ONE ASSUMPTION BEHIND THE CHLORIDE FLOOR: EQUIVALENT SITES

1. The result and its premises

Surface exchange during the water step of Al₂O₃ growth from AlCl₃ and water:

AlCl(s) + H₂O(g) ⇌ AlOH(s) + HCl(g)

Premises:
• Each exchange site holds either Cl or OH.
• Sites are independent: the exchange energy of one does not depend on what its neighbours hold.
• Sites are equivalent: all have the same standard Gibbs energy of exchange, G, per site.
• The gases are ideal, and their partial pressures at the surface are held fixed. The HCl pressure includes by-product that has not been swept away.

Notation: q = p(H₂O)/p(HCl), K = exp(−G/kT), θ = fraction of exchange sites that hold Cl. This θ counts surface sites; it is not the atomic fraction of chlorine in the film.

At equilibrium the Gibbs energy of exchange vanishes:

G + kT ln[(1 − θ)/(θq)] = 0

Hence (1 − θ)/θ = Kq, and

θ₀ = 1/(1 + Kq).

One gas molecule is consumed and one released, so the standard pressure cancels and q alone enters.

The assumption examined here is equivalence. Independence is kept throughout.

2. Where equivalence enters

Give site i its own exchange energy G + εᵢ, with the mean of εᵢ over the sites equal to zero. Write xᵢ = εᵢ/kT. A positive xᵢ means that hydrolysis is less favourable at that site.

Independence lets the equilibrium condition be applied site by site. The probability that site i holds Cl is

f(xᵢ) = 1/(1 + Kq e^(−xᵢ)).

The chloride fraction of the surface is the average ⟨f(x)⟩. The standard result replaces it by f(0) = θ₀. This replacement, the average of a function by the function at the average, is the one place where equivalence is used.

3. What survives without it: the floor

Let site i lose Cl at rate aᵢ p(H₂O) and regain it at rate bᵢ p(HCl), with aᵢ/bᵢ = Kᵢ = K e^(−xᵢ) by detailed balance. Then

dfᵢ/dt = −aᵢ p(H₂O) fᵢ + bᵢ p(HCl) (1 − fᵢ).

At fixed pressures the solution is

fᵢ(t) = f(xᵢ) + [fᵢ(0) − f(xᵢ)] exp{−[aᵢ p(H₂O) + bᵢ p(HCl)] t}.

Start from a fully chlorinated surface, fᵢ(0) = 1. Every site then approaches its own f(xᵢ) from above, so the surface average stays above ⟨f⟩ at every finite time. Longer exposure at the same q cannot take it lower. Inequivalent sites change the height of the floor, not its existence.

Each f(xᵢ) falls when q rises. The floor is therefore lowered by a larger ratio of water to HCl, with or without equivalence.

4. The first correction

Differentiate f with respect to x:

f′ = f(1 − f)
f″ = f(1 − f)(1 − 2f)

Expand about x = 0 and average. The linear term drops out because ⟨x⟩ = 0. Let s be the standard deviation of the site energies and σ = s/kT, so that ⟨x²⟩ = σ². Then

⟨f⟩ ≈ θ₂ = θ₀ + ½σ² θ₀(1 − θ₀)(1 − 2θ₀).

Relative to the equivalent-site value, the correction is

Δ = (θ₂ − θ₀)/θ₀ = ½σ² (1 − θ₀)(1 − 2θ₀).

Reading the formula:
• θ₀ < ½: the spread raises the chloride fraction. Sites that hydrolyse poorly gain more chloride than the others lose.
• θ₀ > ½: the spread lowers it.
• θ₀ → 0: Δ → ½σ². The relative correction does not vanish as the surface becomes cleaner.

Error bound. The third derivative is f‴ = g(1 − 6g) with g = f(1 − f). Since g lies between 0 and ¼, |f‴| is at most 1/8. Taylor's theorem then gives

|⟨f⟩ − θ₂| ≤ ⟨|x|³⟩/48

for any distribution with a finite third absolute moment.

For a Gaussian distribution the third moment is zero and ⟨x⁴⟩ = 3σ⁴. The next term is (σ⁴/8) f⁗(0), with

f⁗ = f(1 − f)(1 − 2f)[1 − 12f(1 − f)].

Its ratio to the first correction is (σ²/4)[1 − 12θ₀(1 − θ₀)].

5. Size in the setting

Conditions: temperature 400 °C, so kT = 58.0 meV; gas ratio q = 10.

Model parameters: an assumed mean exchange energy G = −100 meV per site and an assumed standard deviation s = 30 meV, with an assumed Gaussian distribution. The numbers below belong to this model surface; they are not measured properties of an Al₂O₃ film.

Step by step:
• K = exp(−G/kT) = 5.61
• σ = s/kT = 0.517
• equivalent sites: θ₀ = 1.75 %
• first correction: θ₂ − θ₀ = 0.222 percentage points
• corrected floor: θ₂ = 1.97 %
• relative correction: Δ = 12.7 %

Direct numerical integration over the Gaussian gives ⟨f⟩ = 1.99 %. The fourth-order term is 5.31 % of the first correction.

Shape test: replace the Gaussian by two equally numerous classes of site, at +s and −s. The variance is unchanged, so θ₂ is unchanged. The full average is now 1.98 %. The two distributions differ first at fourth order, through ⟨x⁴⟩.

How narrow must the distribution be for Δ to stay below 5 %? Solve the expression for Δ for s:

s = kT √{2Δ/[(1 − θ₀)(1 − 2θ₀)]} = 18.8 meV.

The assumed spread exceeds this limit.

6. Dependence on the gas ratio

Same temperature, G and s; the fractions are in per cent, in the order θ₀, θ₂, Gaussian average.

q = 0.02: 89.9; 88.9; 89.0
q = 1: 15.1; 16.3; 16.3
q = 10: 1.75; 1.97; 1.99
q = 100: 0.178; 0.202; 0.203

The first line lies on the chloride-rich side, θ₀ > ½, and its correction is negative. The other three lie on the chloride-poor side, and theirs are positive.

The crossing is at Kq = 1, here q = 0.178. There f(x) + f(−x) = 1, so any symmetric distribution gives ⟨f⟩ = ½, to all orders in σ.

The plot below shows the change of the chloride fraction relative to θ₀ against the gas ratio, for the Gaussian average and for the first correction, at 400 °C with G = −100 meV and s = 30 meV. Both curves are negative below Kq = 1 and positive above it. At large q they level off instead of returning to zero, with the Gaussian average slightly above the first correction.

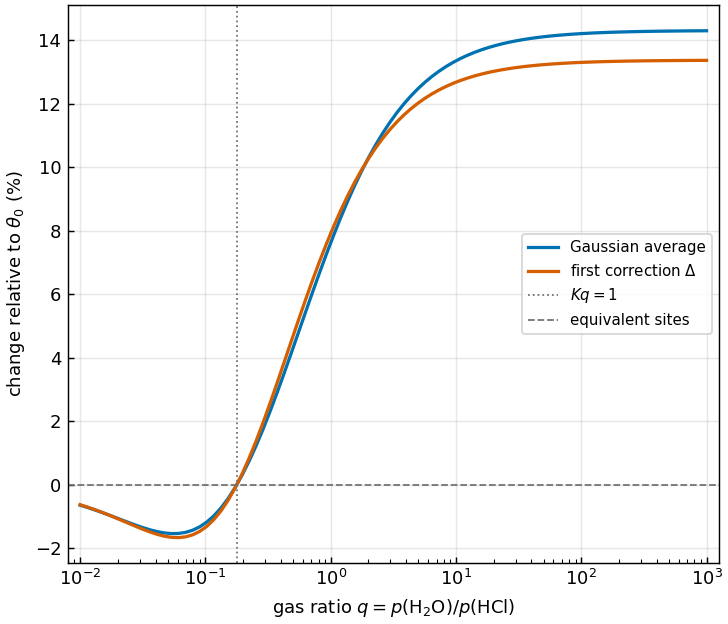

7. The correction as a shift of K

Define an effective constant by forcing the equivalent-site form on the true average:

⟨f⟩ = 1/(1 + K_eff q).

A small change δθ of the fraction corresponds to δ ln K = −δθ/[θ₀(1 − θ₀)]. Insert the first correction:

K_eff ≈ K[1 − ½σ²(1 − 2θ₀)].

Two consequences follow.

(a) Compensation. To reach the chloride fraction θ₀ that equivalent sites would have at ratio q, the inequivalent surface needs a larger ratio when θ₀ < ½:

ln(q′/q) ≈ ½σ²(1 − 2θ₀).

In the setting, q′ = 11.4. Integration over the Gaussian at this ratio returns 1.75 %, against the target θ₀ = 1.75 %.

(b) Transfer between gas ratios. K_eff depends on q through θ₀, so one fitted constant does not describe all gas ratios. Extract K_eff from the Gaussian average at q = 10: the value is 4.93. Use it at q = 1: the equivalent-site formula predicts 16.9 % chloride, whereas the model surface has 16.3 %. The prediction is too high because K_eff rises as the surface becomes richer in chloride.

8. Which K is being corrected?

The size of the correction depends on the reference. Above, K belongs to the mean exchange energy. Take instead the mean of the site constants:

K̄ = ⟨Kᵢ⟩ = K⟨e^(−x)⟩ ≈ K(1 + ½σ²).

The reference fraction becomes θ̄₀ = 1/(1 + K̄q), which to second order is θ₀ − ½σ²θ₀(1 − θ₀). Subtract it from θ₂:

⟨f⟩ − θ̄₀ ≈ ½σ²θ₀(1 − θ₀)[(1 − 2θ₀) + 1] = σ²θ₀(1 − θ₀)².

This is positive on both sides of θ₀ = ½. The sign also follows without an expansion: 1/(1 + Kᵢq) is a strictly convex function of Kᵢ, so by Jensen's inequality its average exceeds its value at K̄ whenever the Kᵢ are not all equal.

For the Gaussian model K̄ = K exp(σ²/2) = 6.41, and θ̄₀ = 1.54 %. The full average, 1.99 %, lies 29.3 % above it in relative terms. Measured from θ₀, the same average lies 13.4 % higher. The surface is the same in both comparisons; the reference constant differs.

As θ₀ → 0, the leading relative correction is σ² with K̄ as reference and ½σ² with K. A quoted correction for inequivalent sites therefore has to name its reference constant.